## Quenching Peclet number of a flame in a narrow tube

A premixed silane–air flame travelling through a narrow gas-panel tube loses heat to the wall. The loss lowers the temperature of the reaction zone, which slows the flame, and a slower flame loses more heat per unit mass burnt. This feedback sets a smallest bore for steady propagation, expressed below as a critical Peclet number.

### Premises and conventions

1. A circular tube of inner diameter $d$ has its wall at the unburnt-gas temperature $T_u$. The flame is steady in a frame moving with it, at low Mach number. Temperature $T$, silane mass fraction $Y$ and axial mass flux are treated as uniform over the cross-section. The coordinate $x$ runs from unburnt to burnt gas.
2. The mixture is lean, so silane is the deficient reactant, with initial mass fraction $Y_u$. One irreversible reaction consumes mass $w$ of silane per unit volume and time and releases heat $q$ per unit mass of silane:
$$w=B\,Y\,e^{-T_a/T},$$
with constant $B$ and activation temperature $T_a$. Below a cut-off temperature between $T_u$ and the adiabatic flame temperature, $w$ is set to zero.
3. The conductivity $\lambda$, the specific heat $c_p$ and the product $\rho D$ of density and silane diffusivity are constant. Define $\alpha=\lambda/(\rho_u c_p)$, with $\rho_u$ the unburnt density, and $\mathrm{Le}=\lambda/(c_p\rho D)$.
4. Heat leaves through the wall alone, with flux $h(T-T_u)$ and $h=\mathrm{Nu}\,\lambda/d$, where the Nusselt number $\mathrm{Nu}$ is constant.
5. The flame speed relative to the unburnt gas is $S$, and its value without heat loss is $S_L$. The adiabatic flame temperature is $T_b=T_u+qY_u/c_p$. Define
$$s=\frac{S}{S_L},\qquad \mathrm{Pe}=\frac{S_Ld}{\alpha},\qquad \mathrm{Ze}=\frac{T_a(T_b-T_u)}{T_b^2}.$$
6. The result is the leading order for $\mathrm{Ze}\to\infty$ with $s$, $\mathrm{Le}$, $(T_b-T_u)/T_b$ and $\mathrm{Nu}\,\mathrm{Ze}/\mathrm{Pe}^2$ held fixed.

### Dimensionless balances

The tube has wall area $4/d$ per unit gas volume, so the heat loss per unit volume is $4h(T-T_u)/d=4\,\mathrm{Nu}\,\lambda(T-T_u)/d^2$. Continuity makes the mass flux equal to $\rho_uS$ everywhere. The energy and silane balances are therefore
$$\rho_uSc_p\frac{dT}{dx}=\lambda\frac{d^2T}{dx^2}+qw-\frac{4\,\mathrm{Nu}\,\lambda}{d^2}(T-T_u),$$
$$\rho_uS\frac{dY}{dx}=\rho D\frac{d^2Y}{dx^2}-w.$$

Introduce $\theta=(T-T_u)/(T_b-T_u)$, $y=Y/Y_u$ and $\xi=xS_L/\alpha$. Divide the energy balance by $\rho_uc_p(T_b-T_u)S_L^2/\alpha$ and the silane balance by $\rho_uY_uS_L^2/\alpha$. Since $qY_u=c_p(T_b-T_u)$, the same scaled rate appears in both. With primes denoting $d/d\xi$,
$$s\theta'=\theta''+\Omega-\kappa\theta,\qquad s y'=\frac{y''}{\mathrm{Le}}-\Omega, \tag{1}$$
$$\Omega=\frac{\alpha w}{\rho_uY_uS_L^2},\qquad \kappa=\frac{4\,\mathrm{Nu}}{\mathrm{Pe}^2}. \tag{2}$$

Far upstream $\theta=0$ and $y=1$. Far downstream $\theta\to0$, because the wall cools the products, and $y\to0$. Premise 6 makes $\kappa$ of order $1/\mathrm{Ze}$.

### Temperature of the reaction zone

For large $\mathrm{Ze}$ the Arrhenius factor confines the reaction to a zone of width $O(1/\mathrm{Ze})$ in $\xi$, placed at $\xi=0$. Silane is consumed there, so $y=0$ behind it. Let $\theta_f$ be the temperature at its burnt edge.

Outside the zone $\Omega=0$ to this order, and $\theta''-s\theta'-\kappa\theta=0$. Exponentials $e^{r\xi}$ solve this equation when $r^2-sr-\kappa=0$, hence
$$r_\pm=\frac{s\pm\sqrt{s^2+4\kappa}}{2},\qquad r_+r_-=-\kappa.$$
The far conditions select $\theta=\theta_fe^{r_+\xi}$ ahead of the zone and $\theta=\theta_fe^{r_-\xi}$ behind it.

Adding the two balances in (1) removes the reaction rate:
$$s(\theta+y)'=\theta''+\frac{y''}{\mathrm{Le}}-\kappa\theta. \tag{3}$$
Integrate from far upstream, where $\theta+y=1$ and the gradients vanish, to the burnt edge, where $y=y'=0$ and $\theta'=r_-\theta_f$:
$$s(\theta_f-1)=r_-\theta_f-\kappa\int_{-\infty}^{0}\theta_fe^{r_+\xi}\,d\xi
=r_-\theta_f-\frac{\kappa}{r_+}\theta_f=2r_-\theta_f.$$
The last step uses $\kappa/r_+=-r_-$. Thus conduction into the cooling products and wall loss from the preheat zone contribute equally. The finite width of the reaction zone changes the integral by $O(1/\mathrm{Ze})$, and the factor $\kappa$ turns this into an error $O(1/\mathrm{Ze}^2)$. Solving for $\theta_f$, with $s-2r_-=\sqrt{s^2+4\kappa}$, gives
$$\theta_f=\frac{s}{\sqrt{s^2+4\kappa}}+O(\mathrm{Ze}^{-2})=1-\frac{2\kappa}{s^2}+O(\mathrm{Ze}^{-2}). \tag{4}$$

The temperature deficit is $O(1/\mathrm{Ze})$. It still matters at leading order, because the reaction rate depends on $\mathrm{Ze}(\theta_f-1)$.

### Speed set by the reaction zone

Inside the zone $\theta-1=O(1/\mathrm{Ze})$. Expanding $T_a/T$ about $T_b$ gives
$$\frac{T_a}{T}=\frac{T_a}{T_b}-\mathrm{Ze}(\theta-1)+O(\mathrm{Ze}^{-1}),$$
so that to leading order
$$\Omega=\Lambda\,y\,e^{\mathrm{Ze}(\theta-1)},\qquad
\Lambda=\frac{\alpha B}{\rho_uS_L^2}e^{-T_a/T_b}.$$

The silane fraction follows from (3). Both $\theta'$ and $y'$ are $O(1)$ in the zone, so $(\theta+y/\mathrm{Le})''=s(\theta+y)'+\kappa\theta$ is $O(1)$. Across a width $O(1/\mathrm{Ze})$ the slope of $\theta+y/\mathrm{Le}$ changes by $O(1/\mathrm{Ze})$. At the burnt edge this slope is $r_-\theta_f=O(1/\mathrm{Ze})$. The sum therefore differs from its burnt-edge value $\theta_f$ by $O(1/\mathrm{Ze}^2)$, and to leading order
$$y=\mathrm{Le}(\theta_f-\theta).$$

The slope of $\theta$ changes by $O(1)$ across the zone, so $\theta''$ and $\Omega$ are $O(\mathrm{Ze})$, while $s\theta'$ is $O(1)$ and $\kappa\theta$ is $O(1/\mathrm{Ze})$. The energy balance reduces to
$$\theta''=-\Lambda\,\mathrm{Le}\,(\theta_f-\theta)e^{\mathrm{Ze}(\theta-1)}.$$

Multiply by $\theta'$ and integrate across the zone. At the unburnt edge the slope matches the preheat solution, $r_+\theta_f\to s$. At the burnt edge it tends to zero. With $u=\theta_f-\theta$,
$$\frac{s^2}{2}=\Lambda\,\mathrm{Le}\,e^{\mathrm{Ze}(\theta_f-1)}\int_0^\infty u\,e^{-\mathrm{Ze}\,u}\,du
=\frac{\Lambda\,\mathrm{Le}}{\mathrm{Ze}^2}e^{\mathrm{Ze}(\theta_f-1)}.$$
Extending the upper limit to infinity adds an exponentially small amount.

Without heat loss, $s=1$ and $\theta_f=1$, which requires $2\Lambda\,\mathrm{Le}/\mathrm{Ze}^2=1$. The same mixture has the same $\Lambda$ and $\mathrm{Le}$ in the tube, so
$$s^2=e^{\mathrm{Ze}(\theta_f-1)}. \tag{5}$$

### The turning point

Insert (4) into (5), take the logarithm and use (2):
$$s^2\ln s^2=-2\,\mathrm{Ze}\,\kappa=-\frac{8\,\mathrm{Nu}\,\mathrm{Ze}}{\mathrm{Pe}^2}. \tag{6}$$

The right side is negative, so $0<s^2<1$. Put $z=s^2$ and $G(z)=-z\ln z$. Its derivative $G'(z)=-(\ln z+1)$ is positive for $z<1/e$ and negative for $1/e<z<1$. Hence $G$ has its maximum $1/e$ at $z=1/e$, and it tends to zero at both ends of the interval.

Equation (6) therefore has two solutions when $8\,\mathrm{Nu}\,\mathrm{Ze}/\mathrm{Pe}^2<1/e$, one at equality and none above it. The faster solution tends to the adiabatic flame, $s\to1$, as $\mathrm{Pe}\to\infty$. Followed towards smaller $\mathrm{Pe}$, it slows until it merges with the slower solution at
$$\boxed{\mathrm{Pe}_q=\sqrt{8e\,\mathrm{Nu}\,\mathrm{Ze}},\qquad s_q=e^{-1/2}}$$

Steady propagation requires $\mathrm{Pe}\ge\mathrm{Pe}_q$. The corresponding quenching diameter is
$$d_q=\frac{\alpha}{S_L}\sqrt{8e\,\mathrm{Nu}\,\mathrm{Ze}}.$$
At the limit, (5) gives $\mathrm{Ze}(1-\theta_f)=1$. The reaction zone is then cooler than the adiabatic flame by $(T_b-T_u)/\mathrm{Ze}=T_b^2/T_a$.

### Illustration: a silane–air model in a gas-panel tube

Consider a tube of inner diameter 3 mm with wall and unburnt gas at 300 K. The lean silane–air mixture is represented by a model with these assumed parameters:

| Assumed parameter | Value |
|---|---:|
| Adiabatic flame temperature $T_b$ | 2000 K |
| Activation temperature $T_a$ | 15000 K |
| Adiabatic flame speed $S_L$ | 60 cm/s |
| Diffusivity $\alpha$ | 50 mm²/s |
| Nusselt number $\mathrm{Nu}$ | 4 |

The definition of the Zeldovich number gives $\mathrm{Ze}=T_a(T_b-T_u)/T_b^2=$ 6.38. The quenching values follow as

- $\mathrm{Pe}_q=\sqrt{8e\,\mathrm{Nu}\,\mathrm{Ze}}=$ 23.5;
- $d_q=\mathrm{Pe}_q\,\alpha/S_L=$ 1.96 mm;
- $S_q=S_Le^{-1/2}=$ 36.4 cm/s;
- $T_b-T_f=T_b^2/T_a=$ 267 K at the limit, where $T_f$ is the reaction-zone temperature.

The tube itself has $\mathrm{Pe}=S_Ld/\alpha=$ 36, which exceeds $\mathrm{Pe}_q$, so the model admits a steady flame. The faster root of (6) is $s=$ 0.909, or $S=$ 54.6 cm/s, with a reaction zone 50.8 K below $T_b$. With the other parameters unchanged, the model has no steady flame once the inner diameter is less than 1.96 mm.

The merging of the two solutions of (6) at the turning point is plotted here as the Peclet number at which a flame of relative speed $s$ is steady, with $\mathrm{Nu}=$ 4 and $\mathrm{Ze}=$ 6.38 held fixed. The line for the tube, $\mathrm{Pe}=$ 36, cuts the curve at the faster root $s=$ 0.909 and again at a slower one. As $\mathrm{Pe}$ decreases, the two crossings approach each other and meet at the minimum, $s_q=$ 0.607 and $\mathrm{Pe}_q=$ 23.5, below which there is no steady flame.

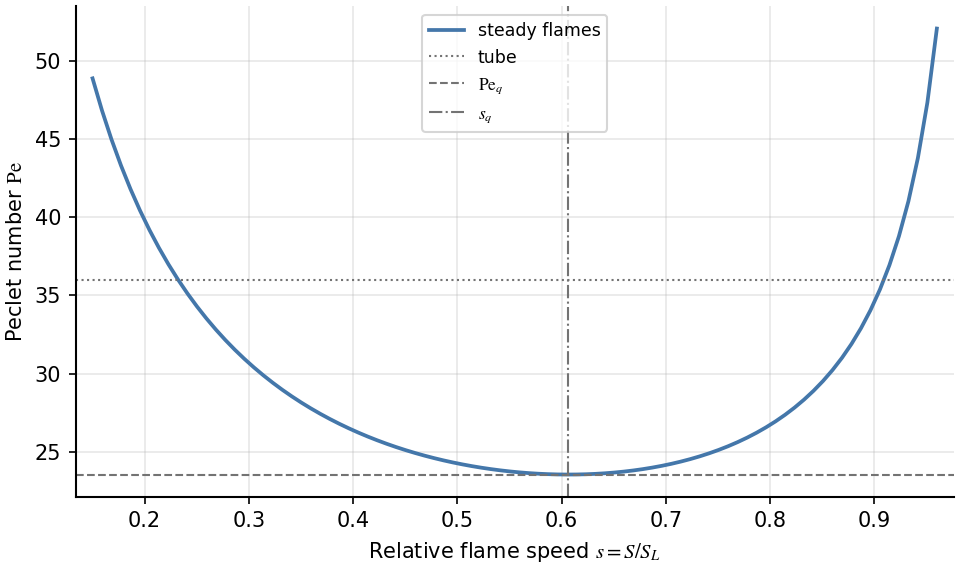

